# Is there a best pressure for depositing silicon through SiBr₂?

**Question.** I pass $\mathrm{SiBr_4}$ vapour over hot silicon, where it takes up silicon by

$$\mathrm{SiBr_4(g)+Si(s)\rightleftharpoons 2\,SiBr_2(g)}.$$

The gas then flows to a silicon substrate that is 50 K colder. There the reaction runs backwards and silicon is deposited. My hot zone is at 1400 K. Two moles of gas form from one, so low pressure favours $\mathrm{SiBr_2}$. Should I go to the lowest pressure I can reach, or is there an optimum? And how much silicon can I get per mole of $\mathrm{SiBr_4}$?

---

**Answer.** There is an optimum. Low pressure helps the gas take up silicon in the hot zone, but it also helps the gas keep that silicon in the cold zone. With equilibrium constants $K_1$ (hot) and $K_2$ (cold), the best total pressure is

$$P^*=\tfrac14\,(K_1K_2)^{1/3}\left(K_1^{1/3}+K_2^{1/3}\right),$$

and the yield there is

$$y^*=\frac{q-1}{\sqrt{q^2+q+1}},\qquad q=\left(\frac{K_1}{K_2}\right)^{1/3}.$$

The eight problems below build this up and end with your reactor. I write X for the halogen until the last one.

**Premises and conventions**

- The gas is ideal and contains $\mathrm{SiX_4}$ and $\mathrm{SiX_2}$ and no other species, so there is no carrier gas.
- Silicon is a pure solid with activity 1.
- The gas reaches equilibrium with silicon in each zone, and the total pressure $P$ is the same in both.
- The constant is written with partial pressures, $K=p_2^2/p_4$, where $p_2$ belongs to $\mathrm{SiX_2}$ and $p_4$ to $\mathrm{SiX_4}$. It therefore has the dimension of a pressure.
- The uptake reaction is endothermic, so $K_1>K_2$.

## Problem 1: How far does the reaction go?

One mole of $\mathrm{SiX_4}$ comes to equilibrium with excess silicon at total pressure $P$. Find the fraction $\xi$ that has reacted.

**Solution.** The gas holds $1-\xi$ moles of $\mathrm{SiX_4}$ and $2\xi$ moles of $\mathrm{SiX_2}$, which makes $1+\xi$ moles in total. The partial pressures are

$$p_4=\frac{1-\xi}{1+\xi}\,P,\qquad p_2=\frac{2\xi}{1+\xi}\,P .$$

Put them into the equilibrium constant:

$$K=\frac{p_2^2}{p_4}=\frac{4\xi^2P}{(1+\xi)(1-\xi)}=\frac{4\xi^2P}{1-\xi^2}.$$

This rearranges to $\xi^2(K+4P)=K$. Since $\xi$ cannot be negative,

$$\xi=\left(1+\frac{4P}{K}\right)^{-1/2}.$$

The fraction depends on the ratio $P/K$. It rises with $K$ and falls with $P$, which is the effect you had in mind.

## Problem 2: How much silicon is deposited?

The gas leaves the hot zone with $\xi_1$ and comes to equilibrium in the cold zone with $\xi_2$. Find the silicon deposited per mole of $\mathrm{SiX_4}$ fed.

**Solution.** Count atoms in the gas, per mole of $\mathrm{SiX_4}$ fed.

- Halogen: $4(1-\xi)+2\cdot 2\xi=4$. This is the same for every $\xi$, because no halogen enters the solid.
- Silicon: $(1-\xi)+2\xi=1+\xi$.

The halogen count fixes the basis. The cold gas still contains the four moles of X that came with one mole of $\mathrm{SiX_4}$, so Problem 1 applies to it with $K_2$ in place of $K_1$. The silicon lost by the gas is

$$y=(1+\xi_1)-(1+\xi_2)=\xi_1-\xi_2,$$

or, written out,

$$y(P)=\left(1+\frac{4P}{K_1}\right)^{-1/2}-\left(1+\frac{4P}{K_2}\right)^{-1/2}.$$

This is positive because $K_1>K_2$.

If you send the spent gas back to the hot zone, it arrives with $\xi_2$ and leaves with $\xi_1$. It takes up $\xi_1-\xi_2$ moles of silicon and deposits the same amount again. So $y$ is also the yield per pass of a closed loop, for each four moles of X in circulation.

One trap is to subtract mole fractions instead. Half the mole fraction of $\mathrm{SiX_2}$ is $\xi/(1+\xi)$, and the difference between the zones is

$$\frac{\xi_1}{1+\xi_1}-\frac{\xi_2}{1+\xi_2}=\frac{\xi_1-\xi_2}{(1+\xi_1)(1+\xi_2)}.$$

That is smaller than $y$, because the number of moles of gas shrinks as silicon is deposited. The halogen basis takes care of this.

## Problem 3: What happens at very low and very high pressure?

Find the leading behaviour of $y(P)$ at both ends, and show that a best pressure exists.

**Solution.** For $P\ll K_2$, use $(1+\varepsilon)^{-1/2}\approx1-\varepsilon/2$ in both terms. The ones cancel:

$$y\approx 2P\left(\frac1{K_2}-\frac1{K_1}\right).$$

For $P\gg K_1$, the 1 in each bracket drops out:

$$y\approx\frac{\sqrt{K_1}-\sqrt{K_2}}{2\sqrt P}.$$

Both expressions go to zero at their ends. At low pressure nearly all the halide is $\mathrm{SiX_2}$ in both zones, so the gas has little reason to release silicon. At high pressure nearly all of it is $\mathrm{SiX_4}$ in both zones, so the gas has little silicon to release.

Between these ends $y$ is continuous and positive. It must therefore have a maximum at a finite pressure. That answers your first question: the lowest pressure is the wrong choice for this yield.

## Problem 4: Where is the maximum?

Find the pressure $P^*$ at which $y$ is largest.

**Solution.** Differentiate:

$$\frac{dy}{dP}=-\frac{2}{K_1}\left(1+\frac{4P}{K_1}\right)^{-3/2}+\frac{2}{K_2}\left(1+\frac{4P}{K_2}\right)^{-3/2}.$$

Setting this to zero gives

$$K_1\left(1+\frac{4P}{K_1}\right)^{3/2}=K_2\left(1+\frac{4P}{K_2}\right)^{3/2}.$$

Both sides are positive, so we may raise them to the power $2/3$. Cube roots then appear, and it pays to name them: $a=K_1^{1/3}$ and $b=K_2^{1/3}$. The condition becomes

$$a^2+\frac{4P}{a}=b^2+\frac{4P}{b}.$$

Collect the terms with $P$ on one side:

$$a^2-b^2=4P\left(\frac1b-\frac1a\right)=4P\,\frac{a-b}{ab}.$$

Since $a>b$, the factor $a-b$ can be divided out:

$$P^*=\frac{ab(a+b)}{4}=\frac{(K_1K_2)^{1/3}\left(K_1^{1/3}+K_2^{1/3}\right)}{4}.$$

The condition is linear in $P$, so there is one stationary point. Problem 3 showed that a maximum exists, so this point is the maximum. The dimension is right too: $ab(a+b)$ contains three cube roots of a pressure.

## Problem 5: How large is the best yield?

Evaluate $y$ at $P^*$.

**Solution.** With $4P^*=ab(a+b)$, the hot bracket is

$$1+\frac{4P^*}{K_1}=1+\frac{b(a+b)}{a^2}=\frac{a^2+ab+b^2}{a^2}.$$

The cold bracket follows by exchanging $a$ and $b$. The two fractions are therefore

$$\xi_1^*=\frac{a}{\sqrt{a^2+ab+b^2}},\qquad \xi_2^*=\frac{b}{\sqrt{a^2+ab+b^2}}.$$

Subtract them and divide numerator and denominator by $b$. With $q=a/b$,

$$y^*=\frac{q-1}{\sqrt{q^2+q+1}}.$$

The best yield depends on the ratio of the constants and not on their separate values. Its slope is

$$\frac{dy^*}{dq}=\frac{3(q+1)}{2\,(q^2+q+1)^{3/2}}>0,$$

so it climbs steadily from 0 at $q=1$ towards 1 as $q\to\infty$.

The two fractions also obey

$$\xi_1^{*2}+\xi_1^*\xi_2^*+\xi_2^{*2}=1,$$

which is a quick way to check a calculated optimum.

## Problem 6: What does the temperature drop do?

Let the reaction enthalpy $\Delta H$ and entropy $\Delta S$ be constant between the cold temperature $T_2$ and the hot temperature $T_1$. Express $y^*$ and $P^*$ through them, and find the yield for a small drop.

**Solution.** With the standard pressure $p^\circ$,

$$K=p^\circ\exp\left(\frac{\Delta S}{R}-\frac{\Delta H}{RT}\right).$$

The entropy and $p^\circ$ cancel in the ratio $K_1/K_2$. Define

$$u=\ln q=\frac13\ln\frac{K_1}{K_2}=\frac{\Delta H\,(T_1-T_2)}{3RT_1T_2}.$$

Put $q=e^u$ into the yield, and divide numerator and denominator by $e^{u/2}$:

$$y^*=\frac{2\sinh(u/2)}{\sqrt{1+2\cosh u}}.$$

For small $u$ the numerator is $u(1+u^2/24)$ and the denominator is $\sqrt3\,(1+u^2/6)$, up to higher powers. Hence

$$y^*\approx\frac{u}{\sqrt3}\left(1-\frac{u^2}{8}\right).$$

For the pressure, write $a=g\,e^{u/2}$ and $b=g\,e^{-u/2}$ with $g^3=\sqrt{K_1K_2}$. Then $ab(a+b)=2g^3\cosh(u/2)$, and

$$P^*=\frac{\sqrt{K_1K_2}}{2}\,\cosh\frac u2 .$$

As the drop goes to zero, $P^*$ tends to $K/2$, and the reacted fraction in both zones tends to $1/\sqrt3$.

The two thermodynamic quantities play different parts. At given temperatures the enthalpy alone fixes the best yield. The entropy shifts the pressure at which you get it.

## Problem 7: What does a wrong pressure cost?

For a small temperature drop, find the yield at $P=rP^*$ relative to the best yield.

**Solution.** For a small drop, $y$ is the slope of $\xi$ against $\ln K$, multiplied by $\ln(K_1/K_2)=3u$. From Problem 1,

$$\frac{d\xi}{d\ln K}=\frac{2P}{K}\left(1+\frac{4P}{K}\right)^{-3/2}.$$

In this limit $P^*=K/2$, so $P=rK/2$ and

$$y\approx 3u\,\frac{r}{(1+2r)^{3/2}}.$$

At $r=1$ this gives $3u/3^{3/2}=u/\sqrt3$, in agreement with Problem 6. Division by that value leaves

$$\frac{y}{y^*}=r\left(\frac{3}{1+2r}\right)^{3/2}.$$

At a quarter of the best pressure the ratio is $1/\sqrt2$, or 70.7 %. At four times the best pressure it is $4/(3\sqrt3)$, or 77.0 %. For errors by a factor of four, it costs less to be too high than too low.

## Problem 8: Your reactor

Silicon is carried as $\mathrm{SiBr_2}$ from 1400 K to a substrate 50 K colder. Find the best pressure, the yield per mole of $\mathrm{SiBr_4}$, and the silicon deposited per kilogram of $\mathrm{SiBr_4}$.

**Solution.** You gave no thermodynamic data, so I use a model of the bromide reaction with an assumed enthalpy $\Delta H$ = 300 kJ/mol and an assumed entropy $\Delta S$ = 200 J/(mol K). Both refer to the reaction as written, with $p^\circ$ = 100 kPa. The results below belong to this model. With your own values for the two quantities, the same steps give your own numbers.

**Step 1: the constants.** The cold zone is at 1350 K. The formula of Problem 6 gives $K_1$ = 17.9 kPa and $K_2$ = 6.91 kPa. Their ratio is 2.60, and its cube root is $q$ = 1.37.

**Step 2: the best pressure.** Problem 4 gives

$P^*$ = 5.64 kPa.

**Step 3: the best yield.** Problem 5 gives

$y^*$ = 0.181 mol of Si per mole of $\mathrm{SiBr_4}$.

The state of the gas in the two zones at this pressure is:

| Zone | $\xi$ | $p(\mathrm{SiBr_2})$ in kPa | $p(\mathrm{SiBr_4})$ in kPa |
|---|---|---|---|
| hot | 0.666 | 4.50 | 1.13 |
| cold | 0.484 | 3.68 | 1.96 |

In each row $p_2^2/p_4$ returns the constant of that zone, and the two fractions satisfy the check from Problem 5.

**Step 4: the mass.** With atomic masses of 28.085 amu for Si and 79.904 amu for Br, the silicon deposited per mass of $\mathrm{SiBr_4}$ is

$$w=y^*\,\frac{m_{\mathrm{Si}}}{m_{\mathrm{Si}}+4m_{\mathrm{Br}}}.$$

This comes to 14.7 g of silicon per kilogram of $\mathrm{SiBr_4}$ in one pass.

**Step 5: the short formula.** Here $u$ = 0.318. The leading term $u/\sqrt3$ gives a yield of 0.184, which is 1.3 % above the full result. With the factor $1-u^2/8$ it becomes 0.1814, against 0.1814 from the full formula.

**Step 6: other pressures.** The yield formula of Problem 2, with no small-drop approximation, gives:

| $P/P^*$ | $P$ in kPa | $y$ | $y/y^*$ in % |
|---|---|---|---|
| 1/4 | 1.41 | 0.130 | 71.8 |
| 1/2 | 2.82 | 0.167 | 92.2 |
| 1 | 5.64 | 0.181 | 100 |
| 2 | 11.3 | 0.169 | 93.2 |
| 4 | 22.5 | 0.141 | 77.5 |

As in Problem 7, a pressure four times too high costs less than one four times too low.

The gap between the reacted fractions $\xi_1$ and $\xi_2$ is widest at $P^*$ and closes towards both ends of the pressure range. The plot shows the two fractions and their difference, the yield $y$, against total pressure, with the zones held at 1400 K and 1350 K and with the assumed $\Delta H$ = 300 kJ/mol and $\Delta S$ = 200 J/(mol K).

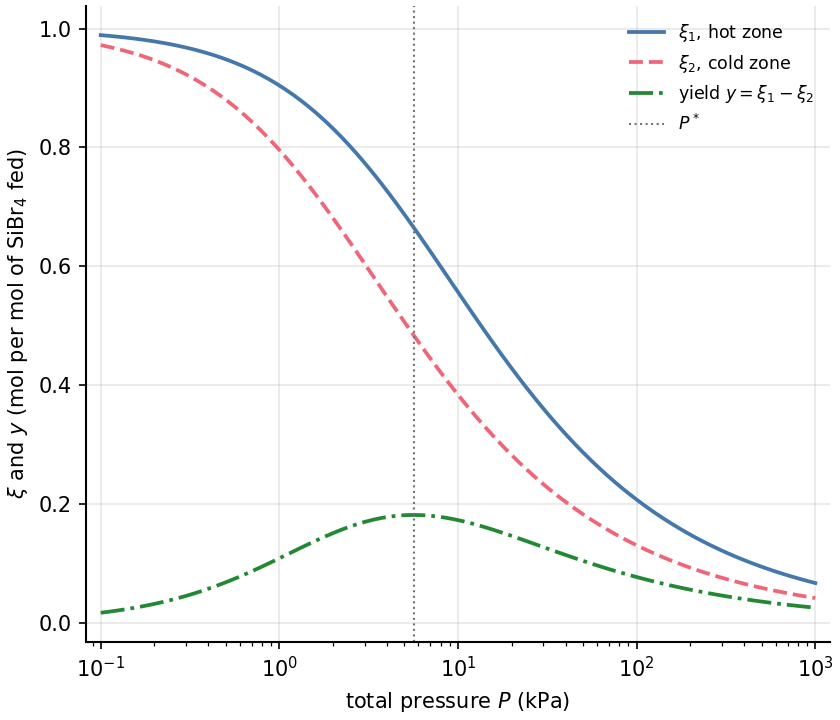

**Step 7: the assumed entropy.** Suppose $\Delta S$ were larger by an assumed 10 J/(mol K). Both constants, and with them $P^*$, would be multiplied by $e^{\delta/R}$, where $\delta$ is the shift. The factor is 3.33, so the best pressure would move to 18.8 kPa. The best yield would stay at 0.181, because $q$ does not change.

So for your 50 K drop, the model calls for a total pressure of 5.64 kPa, and each pass then deposits 18.1 mol of silicon per hundred moles of $\mathrm{SiBr_4}$.